# Reading a hole's position from the slope of its energy

An electron hole shared by two neighbouring sites gains energy by spreading over both. It also gains energy by settling on one and distorting the lattice there. The figure shows how the energy of such a pair changes as the levels of the two sites are moved apart by $\Delta$. It comes from a two-site model with a classical lattice at zero temperature. The parameters are round values, plausible for a hole on neighbouring oxygens in amorphous silica but not determined for that material.

Nowhere is it plotted where the hole sits, yet a ruler is enough to find out.

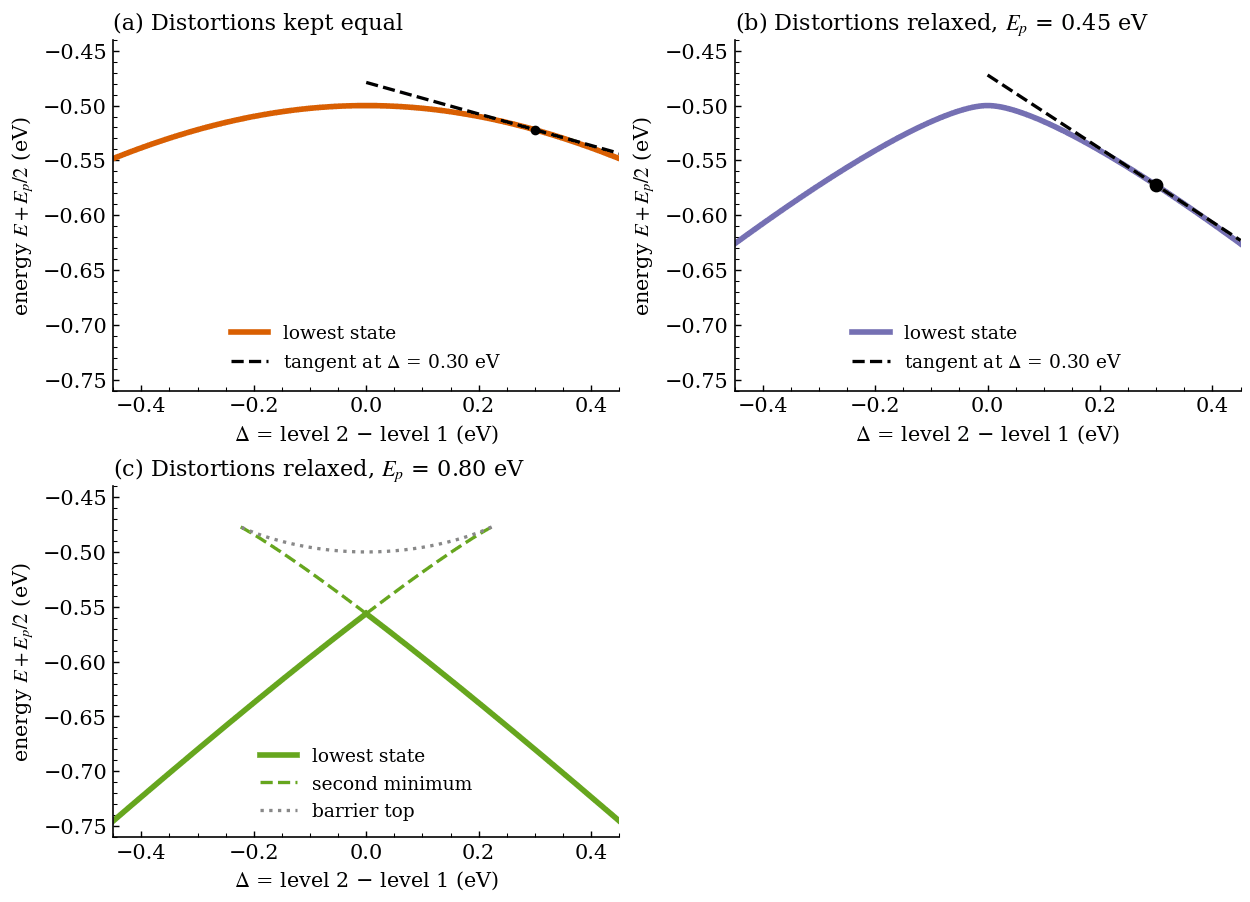

## The rule

Site 1 has its level at $-\Delta/2$ and site 2 at $+\Delta/2$. Let $n_1$ be the share of the hole on site 1. In a state of balance, a small change of $\Delta$ changes the energy only through the levels, each weighted by its share of the hole. Small readjustments of the hole and the lattice cost nothing to first order. This gives

$$n_1=\frac12-\frac{dE}{d\Delta}.$$

The constant $E_p/2$ added on the vertical axis drops out of the slope. $E_p$ itself is the energy that the lattice gains by relaxing around a hole fully localized on one site.

## The readings

In panels (a) and (b), I read the black dashed tangents at $\Delta=0$ and at the right edge, $\Delta=0.45$ eV. Panel (c) has no tangent, so I took the ends of the right-hand solid branch. Energies are rounded to 0.005 eV, which leaves an uncertainty of about 0.01 in the share.

| Line read | Energy at $\Delta=0$ (eV) | Energy at right edge (eV) | Slope | $n_1$ |
|---|---:|---:|---:|---:|
| (a) tangent | −0.480 | −0.545 | −0.14 | 0.64 |
| (b) tangent | −0.470 | −0.625 | −0.34 | 0.84 |
| (c) solid branch | −0.555 | −0.745 | −0.42 | 0.92 |

The first two shares belong to the marked points at $\Delta=0.30$ eV. The third is an average over the whole branch, since a straight line between two ends measures the mean slope.

## What the last column shows

The first two rows have the same level difference and the same transfer energy, $t=0.50$ eV, which is what the hole gains by being shared equally. They differ in whether the two sites may distort by different amounts. With equal distortions, the level difference moves 14% of the hole from site 2 to site 1, starting from an even split. Letting the lattice respond moves another 20%. The lattice therefore contributes more than the level difference does alone, although the rounded top of curve (b) shows that it cannot localize the hole when the levels are equal.

In panel (c), the coupling is strong enough to do so. Over the first 0.1 eV to the right of the kink, the solid line falls by about 0.04 eV, so $n_1$ is already about 0.9. The mirror-image branch on the left gives about 0.1. The kink is thus a jump of most of the hole from one site to the other. This sharpness belongs to the classical lattice: in a quantum lattice, the hole and its distortion can tunnel together, and the ground state at equal levels is shared.

## What the energies at zero show

The tangents have a second use. Each gives the energy of the pair if the hole and the distortions were frozen as they are at $\Delta=0.30$ eV while the levels moved. At $\Delta=0$, the gap between the tangent and the solid curve is therefore the price of keeping that uneven state when the levels no longer favour it.

Both solid curves pass through −0.50 eV there. The price is about 0.02 eV in (a) and 0.03 eV in (b). The hole in (b) is displaced more than twice as far from an even split, yet this adds only about 0.01 eV to the price.

The price stays low because the lattice covers most of the cost. The transfer energy of an uneven hole is $-2t\sqrt{n_1(1-n_1)}$. For $n_1=0.84$ this is −0.37 eV, a loss of 0.13 eV compared with equal sharing. Since the net price is only 0.03 eV, unequal distortion must return about 0.10 eV. The model's own expression for this gain, $E_p(2n_1-1)^2/2$, gives $0.45\times0.68^2/2=0.10$ eV, in agreement with the ruler.

## One more row

The green dashed branch to the right of zero in panel (c) is left for you. It is a second minimum, so the same rule holds. Read its two ends, divide the rise by the run, and subtract the result from one half.

The slope is now positive, so the share on site 1 comes out small, even though site 1 has the deeper level. The hole is being held on the shallower site by the distortion it has made there. The place where the branch meets the grey dotted barrier top is the largest level difference that this trap survives. Compare that place with $\Delta=0.30$ eV, where the tangents in the upper panels were drawn: at that level difference, even the stronger coupling leaves the hole only one site on which to settle.